\section*{Question: can I include the image force just by lowering the barrier?}

I am modelling electrons that tunnel at normal incidence from the Fermi level of aluminium into SiO$_2$. With energies measured from that level and $x>0$ the distance into the oxide, my potential energy is
\begin{equation}
V(x)=\phi-eFx-\frac{e^2}{16\pi\varepsilon_0\varepsilon_r x}.
\end{equation}
Here $e>0$ is the elementary charge, $F$ the uniform field in the oxide and $\varepsilon_r=2.1$ the optical permittivity. I assume a barrier height $\phi=3.2$~eV, a parabolic band of mass $m^*=0.5\,m_e$, and an oxide thicker than $\phi/eF$. For $G\gg1$ I take the transmission to be $T=\exp(-G)$, with the WKB exponent
\begin{equation}\label{eq:wkb}
G=\frac{2}{\hbar}\int_{V>0}\sqrt{2m^*V(x)}\,dx .
\end{equation}
Without the image term the barrier is triangular and the exponent is
\begin{equation}\label{eq:tri}
G_0=\frac{4\sqrt{2m^*}\,\phi^{3/2}}{3\hbar eF}.
\end{equation}
Can I keep this formula and replace $\phi$ by the Schottky-lowered height? What do I get at $F=1.0$~V/nm?

\section*{Answer}

No: that replacement overestimates the transmission. To compare it with the correct result, define
\begin{equation}
\xi=\frac{eFx}{\phi},\qquad f=y^2=\frac{e^3F}{4\pi\varepsilon_0\varepsilon_r\phi^2},
\end{equation}
with $0<y<1$. Equation~\eqref{eq:wkb} becomes $G=vG_0$, where
\begin{equation}\label{eq:v}
v=\frac32\int_{U>0}\sqrt{U}\,d\xi,\qquad U=\frac{V}{\phi}=1-\xi-\frac{y^2}{4\xi}.
\end{equation}

\subsection*{The wrong attempt}

\textbf{This attempt is wrong.} The derivative $U'=-1+y^2/4\xi^2$ vanishes at $\xi=y/2$, so the top of the barrier lies at
\begin{equation}\label{eq:top}
V_{\max}=\phi(1-y).
\end{equation}
Putting this height into \eqref{eq:tri} gives
\begin{equation}\label{eq:wrong}
G_{\mathrm w}=v_{\mathrm w}G_0,\qquad v_{\mathrm w}=(1-y)^{3/2}\qquad\text{(wrong)}.
\end{equation}
At your field $y=0.259$ and $V_{\max}=2.37$~eV. The exponent drops from $G_0=27.6$ to $G_{\mathrm w}=17.6$, giving the wrong answer $T_{\mathrm w}=\exp(-17.6)$.

\subsection*{The symptom}

The factor $v_{\mathrm w}$ passes two easy checks: it equals 1 without the image term and 0 when the barrier disappears. What gives it away is how it approaches zero.

As $y\to1$, the forbidden region shrinks onto the maximum, where $U''=-4/y$. The barrier becomes a parabola,
\begin{equation}
U\simeq(1-y)-\frac{2}{y}\Bigl(\xi-\frac y2\Bigr)^2 ,
\end{equation}
and the integral in \eqref{eq:v} becomes the area of half an ellipse:
\begin{equation}\label{eq:par}
v\simeq\frac{3\pi}{4\sqrt2}\,(1-y)\qquad(y\to1).
\end{equation}
The exponent must therefore vanish \emph{linearly} with the remaining height. Equation~\eqref{eq:wrong} has the power $3/2$, so $v_{\mathrm w}/v\to0$.

\subsection*{The faulty line}

The height \eqref{eq:top} is correct; the fault is in \eqref{eq:wrong}. Formula \eqref{eq:tri} contains the square root of the height times the width of a triangle of slope $-eF$. Lowering $\phi$ in it shrinks that width to $1-y$ in units of $\phi/eF$. The actual turning points are
\begin{equation}
\xi_\pm=\tfrac12\bigl(1\pm\sqrt{1-y^2}\bigr),
\end{equation}
a larger distance $\sqrt{1-y^2}$ apart. At your field the barrier is 3.09~nm wide, while the substitute triangle is 2.37~nm wide.

The sign of the error follows by placing the triangle's apex at the true maximum. For $\xi>y/2$,
\begin{equation}
U-\Bigl[1-y-\Bigl(\xi-\frac y2\Bigr)\Bigr]=\frac{y}{2\xi}\Bigl(\xi-\frac y2\Bigr)>0 .
\end{equation}
The triangle lies below the barrier on this side and omits the other side altogether. Hence $v_{\mathrm w}<v$ throughout $0<y<1$.

\subsection*{The mended derivation}

Keep the whole of $U$ in \eqref{eq:v} and substitute $s=\sqrt\xi-y/(2\sqrt\xi)$, which increases monotonically with $\xi$. Then
\begin{equation}
U=1-y-s^2,\qquad \frac{d\xi}{ds}=\frac{s^2+y}{\sqrt{s^2+2y}}+s .
\end{equation}
The limits are $s=\pm\sqrt{1-y}$, so the odd term $s$ integrates to zero. Now set $s=\sqrt{1-y}\cos\theta$ and define
\begin{equation}
m=\frac{1-y}{1+y},\qquad \Delta=\sqrt{1-m\sin^2\theta},\qquad I_n=\int_0^{\pi/2}\frac{\sin^n\theta}{\Delta}\,d\theta .
\end{equation}
Since $s^2+2y=(1+y)\Delta^2$, this gives
\begin{equation}\label{eq:mid}
v=\frac{3(1-y)}{\sqrt{1+y}}\bigl[I_2-(1-y)I_4\bigr].
\end{equation}
The complete elliptic integrals with parameter $m$ (the squared modulus) are $K(m)=I_0$ and $E(m)=\int_0^{\pi/2}\Delta\,d\theta$, so $I_2=(K-E)/m$. Integrating the identity
\begin{equation}
\frac{d}{d\theta}\bigl(\Delta\sin\theta\cos\theta\bigr)=\frac{1-2(1+m)\sin^2\theta+3m\sin^4\theta}{\Delta}
\end{equation}
from $0$ to $\pi/2$ yields $3mI_4=2(1+m)I_2-K$. The bracket in \eqref{eq:mid} reduces to $[(1+y)K-I_2]/3$, and we obtain the Schottky--Nordheim barrier function:
\begin{equation}\label{eq:sn}
\boxed{G=vG_0,\qquad v=\sqrt{1+y}\,\bigl[E(m)-yK(m)\bigr].}
\end{equation}
Here $G_0$ contains the \emph{unlowered} height $\phi$.

As $y\to0$, $E\to1$ and $yK\to0$, so $v\to1$. At $f=1$, $m=0$ and $E=K=\pi/2$, so $v=0$. Near that point, $K\simeq\frac\pi2(1+m/4)$ and $E\simeq\frac\pi2(1-m/4)$ reproduce the linear law \eqref{eq:par}.

The shortcut $v_{\mathrm w}$ sags below the correct factor $v$ everywhere between their common end values when both are plotted against $y$. Near $y=1$, $v$ joins the straight line \eqref{eq:par}, whereas $v_{\mathrm w}$ reaches zero with a horizontal tangent. The vertical line marks $y=0.259$, which corresponds to $F=1.0$~V/nm with your $\phi$ and $\varepsilon_r$; there $v=0.901$ but $v_{\mathrm w}=0.638$.

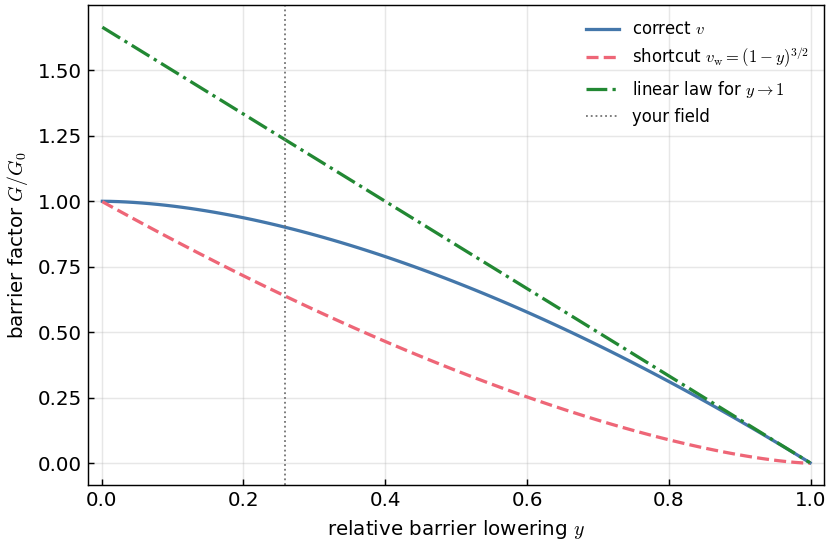

\subsection*{The size of the error}

The table gives the results for your model of the Al/SiO$_2$ interface, with its assumed $\phi$ and $m^*$. It includes the elementary approximation
\begin{equation}
v_{\mathrm a}=1-f+\frac f6\ln f ,
\end{equation}
which has the same end values as \eqref{eq:sn} and agrees with it to better than 1\% at these three fields.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$F$ (V/nm) & $f$ & $v$ & $v_{\mathrm a}$ & $v_{\mathrm w}$ & $G$ & $G_{\mathrm w}$ & $\log_{10}(T_{\mathrm w}/T)$\\
\hline
0.6 & 0.0402 & 0.937 & 0.938 & 0.715 & 43.2 & 32.9 & 4.4\\
0.8 & 0.0536 & 0.919 & 0.920 & 0.674 & 31.7 & 23.3 & 3.7\\
1.0 & 0.0670 & 0.901 & 0.903 & 0.638 & 24.9 & 17.6 & 3.2\\
\hline
\end{tabular}
\end{center}

At $F=1.0$~V/nm the correct answer is $T=\exp(-24.9)$. The shortcut makes the exponent 29\% too small and the transmission 3.2 orders of magnitude too large. Omitting the image force altogether makes the transmission 1.2 orders of magnitude too small, so at this field the shortcut is further from the correct result than the uncorrected triangle.